# Aubry–André duality and the localisation length

**1. Where the chain comes from.** Take a spinless electron of charge $-e_0$ on an infinite rectangular lattice with sites $(ma,nb)$, one orbital per site and nearest-neighbour hopping energies $t_x,t_y>0$. A uniform field $B$ along $z$ enters through the Peierls phases of the gauge $\mathbf A=(0,Bx,0)$. A state of energy $\varepsilon$ obeys

$$-t_x(\psi_{m+1,n}+\psi_{m-1,n})-t_y\left(e^{2\pi i\alpha m}\psi_{m,n+1}+e^{-2\pi i\alpha m}\psi_{m,n-1}\right)=\varepsilon\,\psi_{m,n},\tag{1}$$

where $\alpha=e_0Bab/h$ is the number of flux quanta per cell. The coefficients do not depend on $n$, so put $\psi_{m,n}=e^{i\theta n}g_m$. Division by $-t_x$ gives Harper's equation,

$$g_{m+1}+g_{m-1}+2\lambda\cos(2\pi\alpha m+\theta)\,g_m=E\,g_m,\qquad \lambda=\frac{t_y}{t_x},\quad E=-\frac{\varepsilon}{t_x}.\tag{2}$$

The phase $\theta$ is the wave number along $y$ in units of $1/b$. "The spectrum" will mean the union of the spectra of (2) over all $\theta$.

**2. The dual chain is the same lattice read along $y$.** Insert instead $\psi_{m,n}=e^{i(k-2\pi\alpha n)m}f_n$ into (1). The factor $e^{-2\pi i\alpha mn}$ is a gauge transformation that moves the Peierls phases from the $y$ bonds to the $x$ bonds. Division by $-t_y$ gives

$$f_{n+1}+f_{n-1}+\frac{2}{\lambda}\cos(2\pi\alpha n-k)\,f_n=\frac{E}{\lambda}\,f_n.\tag{3}$$

This is (2) with $\lambda\to1/\lambda$, $E\to E/\lambda$ and $\theta\to-k$.

A Fourier transformation connects the solutions. For square-summable $g$, define $G(x)=\sum_m g_me^{-imx}$. Shifts of $m$ become factors $e^{\pm ix}$, and the two exponentials in the cosine become shifts of $x$:

$$2\cos x\;G(x)+\lambda\left[e^{i\theta}G(x-2\pi\alpha)+e^{-i\theta}G(x+2\pi\alpha)\right]=E\,G(x).$$

Setting $x=k-2\pi\alpha n$ and multiplying by $e^{i\theta n}/\lambda$ shows that

$$f_n=e^{i\theta n}\,G(k-2\pi\alpha n)\tag{4}$$

solves (3) for almost every $k$.

**3. Counting states requires a unitary map.** To compare all eigenvalues, normalisable state or not, first take $\alpha=p/q$ with $p,q$ coprime and $q\ge3$. Bloch's theorem gives $g_m=e^{ikm}u_m$ with $u_{m+q}=u_m$. Let $\omega=e^{2\pi ip/q}$, $(Xu)_m=u_{m+1}$ and $(Zu)_m=\omega^mu_m$. Then (2) is the eigenvalue problem of the Hermitian $q\times q$ matrix

$$H_\lambda(k,\theta)=e^{ik}X+e^{-ik}X^\dagger+\lambda\left(e^{i\theta}Z+e^{-i\theta}Z^\dagger\right).$$

The matrix $U_{nm}=\omega^{nm}/\sqrt q$ is unitary because $p$ and $q$ are coprime. Shifting the summation index gives $UXU^\dagger=Z^\dagger$, and combining the powers of $\omega$ gives $UZU^\dagger=X$. Hence

$$U\,H_\lambda(k,\theta)\,U^\dagger=\lambda\,H_{1/\lambda}(\theta,-k).\tag{5}$$

The Bloch phase and the phase of the potential change places. After an average over both, the densities of states of the two chains therefore agree up to the rescaling of energy by $\lambda$.

**4. Duality fixes the phase dependence of the determinant.** Expand $D_\lambda(E;k,\theta)=\det[E-H_\lambda(k,\theta)]$ in permutations of the $q$ sites of the ring. Terms built from fixed sites and exchanges of neighbours are independent of $k$, since each exchange carries $e^{ik}e^{-ik}=1$. The remaining terms are the two cycles around the ring, which contribute $(-1)^{q-1}(-e^{\pm ik})^q=-e^{\pm iqk}$. Thus

$$D_\lambda=\Delta_\lambda(E,\theta)-2\cos qk,$$

with $\Delta_\lambda$ independent of $k$. Equation (5) gives

$$D_\lambda(E;k,\theta)=\lambda^q\,D_{1/\lambda}(E/\lambda;\theta,-k),\tag{6}$$

which rearranges to

$$\Delta_\lambda(E,\theta)+2\lambda^q\cos q\theta=\lambda^q\Delta_{1/\lambda}(E/\lambda,-k)+2\cos qk.$$

The left side is free of $k$ and the right side is free of $\theta$. Both therefore equal one monic polynomial $P_\lambda(E)$ of degree $q$ that contains neither phase. This yields Chambers' relation,

$$D_\lambda(E;k,\theta)=P_\lambda(E)-2\cos qk-2\lambda^q\cos q\theta.\tag{7}$$

**5. Which Lyapunov exponent is meant.** For any $\alpha$ and real $E$, write (2) as

$$\begin{pmatrix}g_{m+1}\\ g_m\end{pmatrix}=T_m\begin{pmatrix}g_m\\ g_{m-1}\end{pmatrix},\qquad T_m=\begin{pmatrix}E-2\lambda\cos(2\pi\alpha m+\theta)&-1\\ 1&0\end{pmatrix}.$$

With $M_L=T_{L-1}\cdots T_0$, define

$$\gamma_\lambda(E)=\lim_{L\to\infty}\frac1L\left\langle\ln\lVert M_L\rVert\right\rangle_\theta .$$

The norm is the operator norm, and angle brackets denote a uniform average over $[0,2\pi)$ in each phase indicated. The limit exists because the averaged logarithm is subadditive in $L$. This exponent measures the growth of the amplitude per site. Since $\det M_L=1$, the norm is at least 1, so $\gamma_\lambda(E)\ge0$.

**6. The Thouless formula in three steps.** Return to $\alpha=p/q$. First identify the trace of $M_q$. A Bloch solution with phase $k$ exists when $M_q$ has the eigenvalue $e^{iqk}$, that is, when $\operatorname{tr}M_q=2\cos qk$. Choose $\sin qk\ne0$. The two eigenvalues of $M_q$ then differ, so each such energy carries a single Bloch solution with this $k$, and $H_\lambda$ has $q$ distinct eigenvalues. The polynomials $\operatorname{tr}M_q-2\cos qk$ and $D_\lambda$ are monic in $E$, have degree $q$ and share these $q$ zeros. Therefore $\operatorname{tr}M_q=\Delta_\lambda$.

Next write $\Delta_\lambda=z+1/z$ with $|z|\ge1$. The eigenvalues of $M_q$ are $z$ and $1/z$, so its powers grow at the rate $\ln|z|$ per period, and $\gamma_\lambda=\langle\ln|z|\rangle_\theta/q$.

Finally use the factorisation

$$\Delta-2\cos x=z\left(1-e^{ix}/z\right)\left(1-e^{-ix}/z\right).$$

By Jensen's formula, $\ln|1-we^{\pm ix}|$ has zero mean over $x$ for $|w|\le1$. Hence

$$\langle\ln|\Delta-2\cos x|\rangle_x=\ln|z|=\begin{cases}0,&|\Delta|\le2,\\ \operatorname{arcosh}(|\Delta|/2),&|\Delta|>2.\end{cases}\tag{8}$$

Put $x=qk$ and average over $\theta$. Because $D_\lambda$ is the product of the factors $E-E_j(k,\theta)$ over the $q$ eigenvalues $E_j$,

$$\gamma_\lambda(E)=\frac1q\langle\ln|D_\lambda|\rangle_{k,\theta}=\int\ln|E-E'|\,dN_\lambda(E').\tag{9}$$

Here $N_\lambda(E')$ is the phase-averaged fraction of eigenvalues below $E'$. Equation (9) is the Thouless formula.

**7. Duality and the Thouless formula give a lower bound.** Insert (6) into (9). The prefactor $\lambda^q$ contributes $\ln\lambda$, and the exchange of the phases leaves their average unchanged:

$$\gamma_\lambda(E)=\ln\lambda+\gamma_{1/\lambda}(E/\lambda).\tag{10}$$

Both exponents are non-negative, so $\gamma_\lambda(E)\ge\max(0,\ln\lambda)$ for every real $E$. Equality cannot hold at all real energies, because (9) grows as $\ln|E|$ for large $|E|$. An upper bound that matches this lower bound must therefore restrict $E$.

**8. Where the spectrum enters.** An energy belongs to the spectrum when $D_\lambda$ vanishes for some pair of phases. By (7), this is equivalent to

$$|P_\lambda(E)|\le2+2\lambda^q.$$

At such an energy, for all phases,

$$|D_\lambda|\le4+4\lambda^q\le8\,[\max(1,\lambda)]^q.$$

Taking the logarithm in (9) and adding the lower bound of note 7 gives, throughout the spectrum,

$$\max(0,\ln\lambda)\le\gamma_\lambda(E)\le\max(0,\ln\lambda)+\frac{\ln8}{q}.\tag{11}$$

The width of this interval depends on neither $E$ nor $p$.

For $\lambda>1$ the lower bound is reached at finite $q$ wherever $|P_\lambda|\le2\lambda^q-2$. There $\lambda^{-q}(P_\lambda-2\cos qk)$ lies in $[-2,2]$ for every $k$. Averaging first over $\theta$ with (8) then gives $\gamma_\lambda=\ln\lambda$.

**9. The passage to irrational flux needs two continuity theorems.** Both apply because the potential is a real-analytic periodic function of its phase.

- The spectrum, taken as the union over $\theta$, is continuous in $\alpha$ in the Hausdorff distance (Avron and Simon).
- The phase-averaged exponent is jointly continuous in $(E,\alpha)$ at each irrational $\alpha$ (Bourgain and Jitomirskaya).

Let $\alpha$ be irrational and let $E$ lie in its spectrum. Choose fractions $p_s/q_s\to\alpha$, which forces $q_s\to\infty$. The first theorem supplies energies in the spectra of these fractions that converge to $E$. By the second, their exponents converge to $\gamma_\lambda(E)$. The interval in (11) closes, leaving

$$\boxed{\gamma_\lambda(E)=\max(0,\ln\lambda)\qquad\text{for irrational }\alpha\text{ and every }E\text{ in the spectrum}.}\tag{12}$$

The second theorem also carries (10) and the lower bound of note 7 over to irrational $\alpha$ at every real $E$.

A mobility edge would separate energies of the spectrum with $\gamma=0$ from energies with $\gamma>0$. Since (12) does not contain $E$, there is none. The whole spectrum acquires a positive exponent as $\lambda$ passes through 1.

**10. From an exponent to a localisation length.** For irrational $\alpha$ the shift $\theta\to\theta+2\pi\alpha$ is ergodic. Oseledets' theorem then applies at fixed $E$ with $\gamma>0$, for almost every $\theta$. As $m\to+\infty$, one solution decays at the rate $\gamma$, and every solution independent of it grows at that rate.

A normalisable eigenstate must decay at both ends. For $\lambda>1$, Jitomirskaya's theorem supplies a complete set of such states, decaying at the rate $\gamma$, for almost every $\theta$ and Diophantine $\alpha$. Diophantine means that $|\alpha-p/q|\ge Cq^{-r}$ for all fractions, with fixed $C,r>0$. Define $\xi$ by the amplitude envelope $e^{-|m-m_0|a/\xi}$ about a centre $m_0$. Under these conditions (12) gives

$$\xi=\frac{a}{\ln(t_y/t_x)},\qquad t_y>t_x.\tag{13}$$

The probability density decays over $\xi/2$. As $\lambda\to1^+$, the length diverges as $a/(\lambda-1)$.

For $\lambda<1$ and irrational $\alpha$, equation (2) has no normalisable solution at any $E$ or $\theta$. Suppose that $g$ were one. Birkhoff's ergodic theorem and Parseval's identity, applied to (4), would give for almost every $k$

$$\lim_{L\to\infty}\frac1L\sum_{n=1}^{L}|f_n|^2=\langle|G|^2\rangle_x=\sum_m|g_m|^2,$$

a finite, nonzero number. The dual chain, however, has an exponent of at least $\ln(1/\lambda)>0$. For almost every $k$ its solutions decay or grow exponentially, so this mean tends to zero or is unbounded, a contradiction.

In the lattice (1), the states of (13) are plane waves along $y$ and are localised along $x$, the direction of weaker hopping. For $t_x>t_y$ the same reasoning applied to (3) gives localisation along $y$, with length $b/\ln(t_x/t_y)$.

**11. A rectangular lattice with $t_y/t_x$ = 1.5.** Take a model of a gate-defined superlattice in a semiconductor layer, described by (1), with assumed periods $a$ = 50 nm and $b$ = 40 nm and an assumed hopping energy $t_x$ = 0.2 meV. Choose $\alpha=(\sqrt5-1)/2$, which is Diophantine because it is a quadratic irrational. The field is then $B=\alpha h/(e_0ab)$ = 1.28 T.

The limit in note 9 can be followed at the lowest energy, $\varepsilon_{\min}=-t_xE_{\max}$, along the Fibonacci approximants of $\alpha$. Since $P_\lambda$ is monic, the top of the spectrum has $P_\lambda(E_{\max})=2+2\lambda^q$. By (7), $E_{\max}$ is the largest eigenvalue of $H_\lambda(0,0)$, and at this energy

$$\Delta_\lambda=2+4\lambda^q\sin^2(q\theta/2).$$

Equation (8) and the identity $\operatorname{arcosh}(1+2s^2)=2\operatorname{arsinh}|s|$ give

$$\gamma_x=\frac{4}{\pi q}\int_0^{\pi/2}\operatorname{arsinh}\left(\lambda^{q/2}\sin x\right)dx,$$

where $\gamma_x=\gamma_\lambda(E_{\max})$. By (5), $E_{\max}/\lambda$ is the top of the dual spectrum. The exponent $\gamma_y$ of the dual chain is therefore the same integral with $\lambda^{-q/2}$ in place of $\lambda^{q/2}$.

| $p/q$ | $\varepsilon_{\min}$ (meV) | $\gamma_x$ | $\gamma_y$ | upper bound (11) on $\gamma_x$ |
|---|---|---|---|---|
| 2/3 | −0.7000 | 0.62959 | 0.22412 | 1.099 |
| 3/5 | −0.6779 | 0.49658 | 0.09112 | 0.821 |
| 5/8 | −0.6786 | 0.43677 | 0.03130 | 0.665 |
| 8/13 | −0.6769 | 0.41248 | 0.00702 | 0.565 |
| 13/21 | −0.6774 | 0.40632 | 0.00086 | 0.504 |

In every row $\gamma_x-\gamma_y=\ln\lambda$ = 0.40547, as (10) requires. At $q=21$ the exponent $\gamma_x$ exceeds this limit by 0.21 percent.

A rounded bend near $\lambda=1$ sharpens into the kink of (12) as $q$ grows. The curves show $\gamma_x$ at the lowest energy $\varepsilon_{\min}$ for four of the approximants, with $\lambda$ now varied along a logarithmic axis. They approach $\max(0,\ln\lambda)$ from above, and the excess is largest at $\lambda=1$, where it falls only as $1/q$.

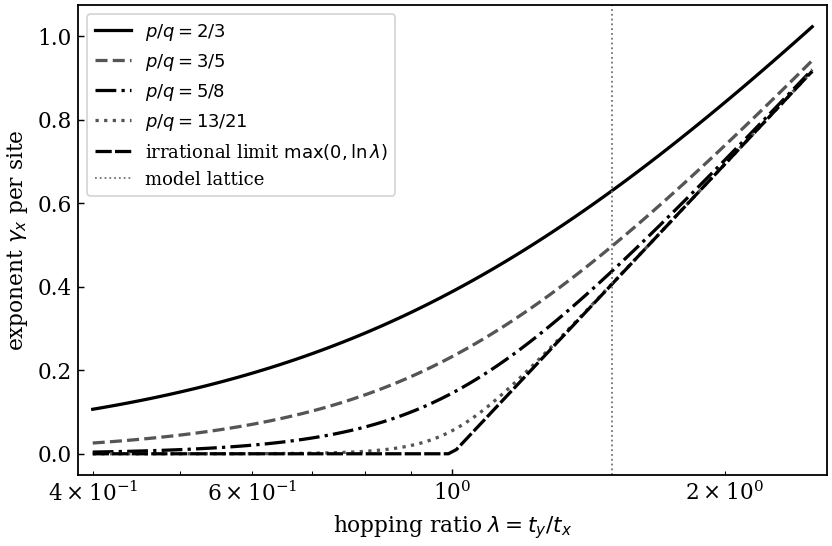

At the irrational flux, $\gamma_y=0$ and $\gamma_x=\ln\lambda$ on the whole spectrum. For almost every $\theta$, all eigenstates of the model chain thus have the same localisation length along $x$: 2.47 lattice periods, or $\xi$ = 123 nm.